A program fits the powder magnetisation of an ion with spin 3/2. Two parameters describe the splitting of its levels without a field: $D$ (axial) and $E$ (rhombic), in $D[S_z^2-S(S+1)/3]+E(S_x^2-S_y^2)$. The data are computed, free of noise, for $D=+1$ cm⁻¹, $E=0$ and an isotropic $g=2$, at 1–7 T and 2–10 K. At each black point the ratio $E/D$ was held fixed while $D$ and $g$ were refined. The number beside a point is the remaining rms misfit in thousandths of a Bohr magneton.

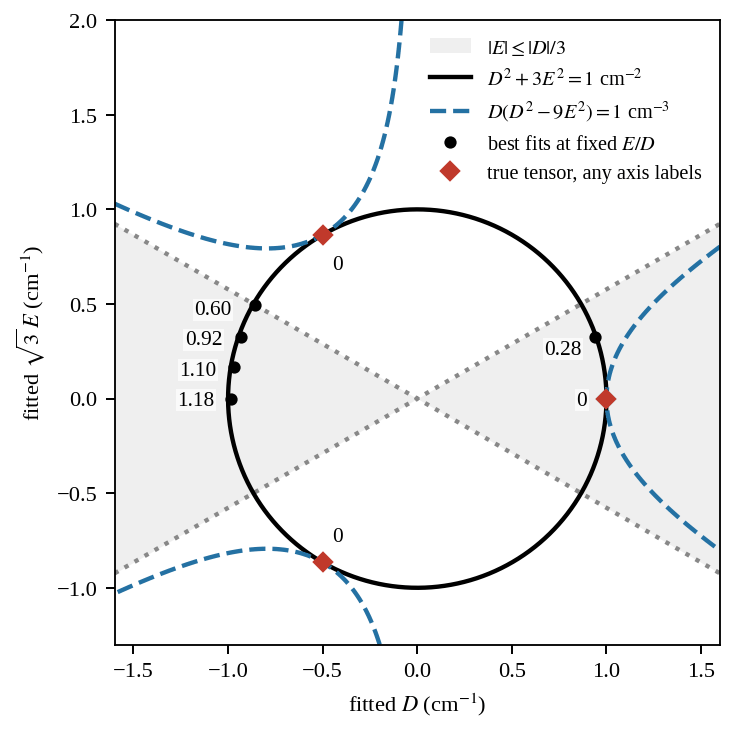

Read the black points to about ±0.02 cm⁻¹, starting at the far left and going clockwise. Then work out the two combinations that label the solid and dashed curves:

$$s=D^2+3E^2,\qquad c=D(D^2-9E^2).$$

With $y=\sqrt3\,E$, these are $s=D^2+y^2$ and $c=D(D^2-3y^2)$. The reading supports one decimal in each.

| $D$ | $\sqrt3\,E$ | $s$ | $c$ | misfit | misfit/(1 − $c$) |
|---|---|---|---|---|---|
| −0.98 | 0.00 | 1.0 | −0.9 | 1.18 | 0.6 |
| −0.97 | 0.17 | 1.0 | −0.8 | 1.10 | 0.6 |
| −0.93 | 0.32 | 1.0 | −0.5 | 0.92 | 0.6 |
| −0.86 | 0.50 | 1.0 | 0.0 | 0.60 | 0.6 |
| 0.94 | 0.33 | 1.0 | 0.5 | ? | ? |

The last column is constant, so the last row can be predicted: $0.6\times(1-0.5)=0.3$. Check it against the label on the right.

The table separates two jobs of the fit. For a splitting that is moderate compared with $kT$, the powder curves respond first to $s$ and only more weakly to $c$. Fixing $E/D$ and the sign of $D$ confines the search to a ray from the origin. Refining $D$ moves along that ray until $s$ is nearly right. What remains is the error in $c$, whose true value is 1.

This also explains what the settings do:

- **$E$ fixed at 0, $D$ negative.** The fit stops at the far left. Releasing $E$ from exactly zero gives no initial slope, because $c$ contains only $E^2$. The first step down the table lowers the misfit by 0.08, the third by 0.32.
- **$E$ free, $|E|\le|D|/3$, $D$ kept negative.** Once off zero, the fit moves along the circle until it hits the dotted line. Its final ratio of 1/3 is the limit you set, not evidence of a rhombic ion.
- **No bound on $E$.** The fit can continue to the upper red diamond. There $D$ is negative and the misfit is zero, yet the ion is the same: only its axes have been renamed.

To compare the two signs of $D$, then, keep the bound and run one fit in each grey wedge.